\section*{Carbon dioxide pressure that blocks gelation}

An exposed organotin hydroxide film becomes a network when its clusters join through oxygen bridges. Carbon dioxide taken up during storage can cap the hydroxide sites needed for these bridges. The derivation below finds the carbon dioxide partial pressure at which the capped film loses its ability to gel. It counts the sites left free, follows the bonds from cluster to cluster, asks when the resulting tree can be infinite, and converts that condition into a pressure.

\subsection*{Premises and conventions}

The film is modelled by $N$ identical clusters, with $N\to\infty$. Each cluster has $f\ge 3$ sites.

\begin{enumerate}
\item \textbf{Activation.} Exposure turns each site into a hydroxide, independently of all others, with probability $a$, where $0<a\le 1$. A site that is not activated forms no bond.
\item \textbf{Capping.} During storage, carbon dioxide at constant partial pressure $P$ reacts reversibly with each activated site:
\begin{equation}
\mathrm{Sn{-}OH}+\mathrm{CO_2}\rightleftharpoons \mathrm{Sn{-}OCO_2H}.
\end{equation}
The sites do not influence one another, and storage lasts until equilibrium is reached. No condensation takes place in this stage.
\item \textbf{Condensation.} Afterwards the caps stay fixed. All remaining hydroxides condense in pairs,
\begin{equation}
2\,\mathrm{Sn{-}OH}\rightarrow \mathrm{Sn{-}O{-}Sn}+\mathrm{H_2O},
\end{equation}
and every pairing of these sites is equally likely.
\end{enumerate}

A \emph{free} site is an activated site without a cap at the start of condensation. A \emph{component} is a set of clusters connected by bridges. The gel fraction $G$ is the share of clusters in components larger than $k$ clusters, taken first in the limit $N\to\infty$ and then in the limit $k\to\infty$. Gelation means $G>0$.

\subsection*{Step 1: the fraction of free sites}

Let $\theta$ be the probability that an activated site is capped. Let $k_c P$ be the rate at which a free site gains a cap and $k_u$ the rate at which a capped site loses it. Then
\begin{equation}
\frac{d\theta}{dt}=k_cP(1-\theta)-k_u\theta .
\end{equation}
At equilibrium the left side is zero. With $K=k_c/k_u$, which has the unit of an inverse pressure, this gives $KP(1-\theta)=\theta$, and hence the Langmuir law
\begin{equation}
\theta=\frac{KP}{1+KP},\qquad 1-\theta=\frac{1}{1+KP}.
\label{eq:langmuir}
\end{equation}

A site is free if it is activated and not capped. The probability of this is
\begin{equation}
p=a(1-\theta)=\frac{a}{1+KP}.
\label{eq:p}
\end{equation}
Activation and capping both act independently on each site, so the $f$ sites of a cluster are free independently of one another, each with probability $p$.

\subsection*{Step 2: the structure around a cluster is a tree}

The total number of free sites, $M$, has mean $Nfp$ and variance $Nfp(1-p)$. Therefore $M/N\to fp$, and $M$ grows without bound. If $M$ is odd, one site stays unpaired; its share $1/M$ vanishes in the limit.

Start at a randomly chosen cluster and reveal the bridges one at a time. After $k$ clusters have been visited, they carry at most $fk$ free sites. At least $M-fk$ free sites lie on clusters not yet visited, and all of them are still unpaired. The probability that the next bridge leads back to a visited cluster is therefore at most
\begin{equation}
\frac{fk}{M-fk}\;\longrightarrow\;0\qquad (N\to\infty,\ k\ \mathrm{fixed}).
\end{equation}
Any fixed number of steps thus meets no closed loop in the limit. The share of clusters in components of at most $k$ clusters tends to the probability that a random tree has at most $k$ clusters. By the definition of $G$, the gel fraction is the probability that this tree is infinite.

\subsection*{Step 3: the number of onward bridges}

A bridge ends on a free site chosen at random. A cluster with $n$ free sites is reached with a probability proportional to $n$, because it offers $n$ places to arrive. Dividing by the mean number $fp$ normalises this distribution:
\begin{equation}
\frac{n}{fp}\binom{f}{n}p^n(1-p)^{f-n}
=\binom{f-1}{n-1}p^{\,n-1}(1-p)^{f-n}.
\label{eq:biased}
\end{equation}
The equality follows from $n\binom{f}{n}=f\binom{f-1}{n-1}$. One of the $n$ free sites is used by the arriving bridge, so $n-1$ bridges lead onward. Equation (\ref{eq:biased}) states that this number is binomial with $f-1$ trials and probability $p$. Its mean is
\begin{equation}
m=(f-1)p .
\label{eq:m}
\end{equation}

The factor is $f-1$, not $f$, because the site of arrival cannot be used a second time.

\subsection*{Step 4: when the tree can be infinite}

Call everything reached through one bridge a branch. Let $u_n$ be the probability that a branch has no cluster in generation $n$, where its first cluster is generation 0. Then $u_0=0$. For a branch to have no cluster in generation $n+1$, each of the $f-1$ other sites of its first cluster must either be not free, or be free and lead to a branch with no cluster in generation $n$. Hence
\begin{equation}
u_{n+1}=g(u_n),\qquad g(s)=(1-p+ps)^{f-1}.
\label{eq:g}
\end{equation}
The function $g$ increases on $[0,1]$, so the sequence $u_n$ increases from $u_0=0$. It is bounded by 1 and converges to a limit $u$, the probability that a branch is finite. By continuity $u=g(u)$. Moreover, if $s^*$ is any root of $s=g(s)$ in $[0,1]$, then $u_n\le s^*$ implies $u_{n+1}=g(u_n)\le g(s^*)=s^*$. Thus $u$ is the smallest root.

The value $s=1$ is a root, and the slope there is $g'(1)=(f-1)p=m$. Two cases follow.

\textbf{Case $m\le 1$.} Here $p\le 1/(f-1)\le 1/2$, and for $0\le s\le 1$
\begin{equation}
g''(s)=(f-1)(f-2)p^2(1-p+ps)^{f-3}>0 .
\end{equation}
A strictly convex function lies above its tangent. For $0\le s<1$ the tangent at $s=1$ gives
\begin{equation}
g(s)>1-m(1-s)\ge 1-(1-s)=s .
\end{equation}
There is no root below 1, so $u=1$ and every branch is finite with probability 1.

\textbf{Case $m>1$.} Since the slope at $s=1$ exceeds 1, $g(s)<s$ for $s$ just below 1. At the other end $g(0)=(1-p)^{f-1}\ge 0$. By continuity there is a root below 1, so $u<1$.

The tree from the starting cluster is finite if each of its $f$ sites is either not free or leads to a finite branch. The gel fraction is therefore
\begin{equation}
G=1-(1-p+pu)^f .
\label{eq:G}
\end{equation}
It is zero for $m\le1$ and positive for $m>1$. Gelation thus requires
\begin{equation}
(f-1)p>1 .
\label{eq:criterion}
\end{equation}

\subsection*{Step 5: the blocking pressure}

Insert the free fraction (\ref{eq:p}) into the criterion (\ref{eq:criterion}):
\begin{equation}
\frac{a(f-1)}{1+KP}>1 .
\end{equation}
The denominator is positive, so multiplication by it keeps the direction of the inequality:
\begin{equation}
a(f-1)>1+KP .
\end{equation}
Subtracting 1 and dividing by $K>0$ gives $P<P_c$ with
\begin{equation}
\boxed{P_c=\frac{a(f-1)-1}{K}}
\label{eq:Pc}
\end{equation}
For $a(f-1)>1$ this pressure is positive: the film gels below $P_c$ and does not gel at or above it. For $a(f-1)\le1$ the film does not gel at any pressure $P\ge0$, even without carbon dioxide.

Two equivalent forms help in reading the result. At $P=P_c$ we have $1+KP_c=a(f-1)$, so the capped share of the activated sites at the threshold is
\begin{equation}
\theta_c=1-\frac{1}{a(f-1)} .
\label{eq:thetac}
\end{equation}
At a prescribed pressure $P$, the same condition solved for $a$ gives the activated fraction that must be exceeded for gelation:
\begin{equation}
a_c=\frac{1+KP}{f-1}.
\label{eq:ac}
\end{equation}
If $a_c\ge1$, no degree of activation produces a gel at that pressure.

\subsection*{Component size above the blocking pressure}

For $m<1$ the mean size of the component that contains a randomly chosen cluster is finite. The starting cluster has $fp$ bridges on average, and the mean size of each further generation is $m$ times that of the one before. Summing the geometric series gives
\begin{equation}
S=1+fp\sum_{j=0}^{\infty}m^j
=1+\frac{fp}{1-(f-1)p}
=\frac{1+p}{1-(f-1)p}.
\label{eq:S}
\end{equation}
With $p=a/(1+KP)$, multiply numerator and denominator by $1+KP$. The denominator becomes $1+KP-a(f-1)=K(P-P_c)$, so
\begin{equation}
S=\frac{1+a+KP}{K(P-P_c)},\qquad P>P_c .
\label{eq:SP}
\end{equation}
The mean size diverges as the pressure falls to $P_c$. This is the approach to the gel point from the blocked side.

\subsection*{Numerical illustration: storage in laboratory air}

An exposed model organotin hydroxide film is stored in laboratory air with a given total pressure of 100 kPa and a given carbon dioxide mole fraction of 0.042\%. The assumed model parameters are $f=6$ sites per cluster, an activated fraction $a=0.5$ and a capping constant $K=0.05\ \mathrm{Pa^{-1}}$. For an ideal gas mixture, the partial pressure of carbon dioxide is the product of mole fraction and total pressure:
\begin{equation}
P=42\ \mathrm{Pa}.
\end{equation}
Equation (\ref{eq:Pc}) gives the blocking pressure
\begin{equation}
P_c=\frac{0.5\,(6-1)-1}{0.05\ \mathrm{Pa^{-1}}}
=30\ \mathrm{Pa}.
\end{equation}
The partial pressure in the air exceeds $P_c$, so the model film cannot gel after this storage.

The intermediate quantities show the same outcome. Equation (\ref{eq:langmuir}) gives a capped share $\theta=0.677$, above the threshold share $\theta_c=0.600$ from equation (\ref{eq:thetac}). The free fraction is $p=0.161$, and each arriving bridge leads to $m=0.806$ onward bridges on average, which is less than 1. By equation (\ref{eq:SP}), the component containing a randomly chosen cluster has a mean size of 6 clusters.

Without carbon dioxide, $p=a$. The smallest root of $u=g(u)$ is then $u=0.0376$, and equation (\ref{eq:G}) gives a gel fraction $G=0.981$. To gel after storage in the stated air, the model film would need an activated fraction above $a_c=0.620$, by equation (\ref{eq:ac}).

The gel fraction $G$ is plotted against the carbon dioxide partial pressure $P$ during storage, with $f=6$, $a=0.5$ and $K=0.05\ \mathrm{Pa^{-1}}$ held fixed. It falls continuously from its value without carbon dioxide, more and more steeply, and reaches zero at $P_c$. The partial pressure in laboratory air lies beyond this point, where $G$ remains zero.

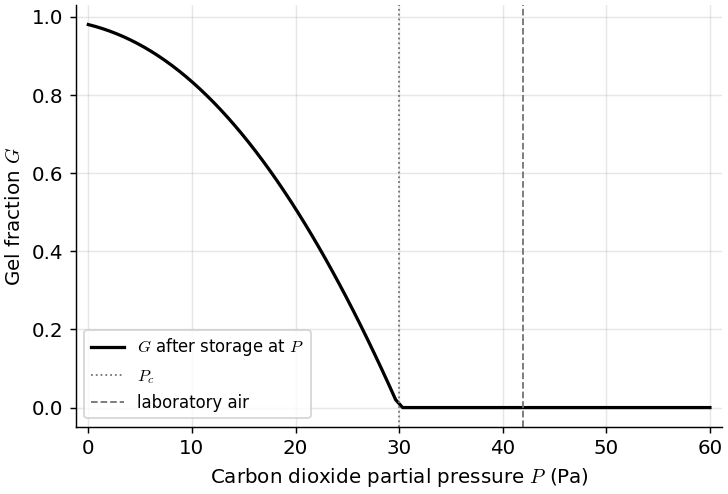

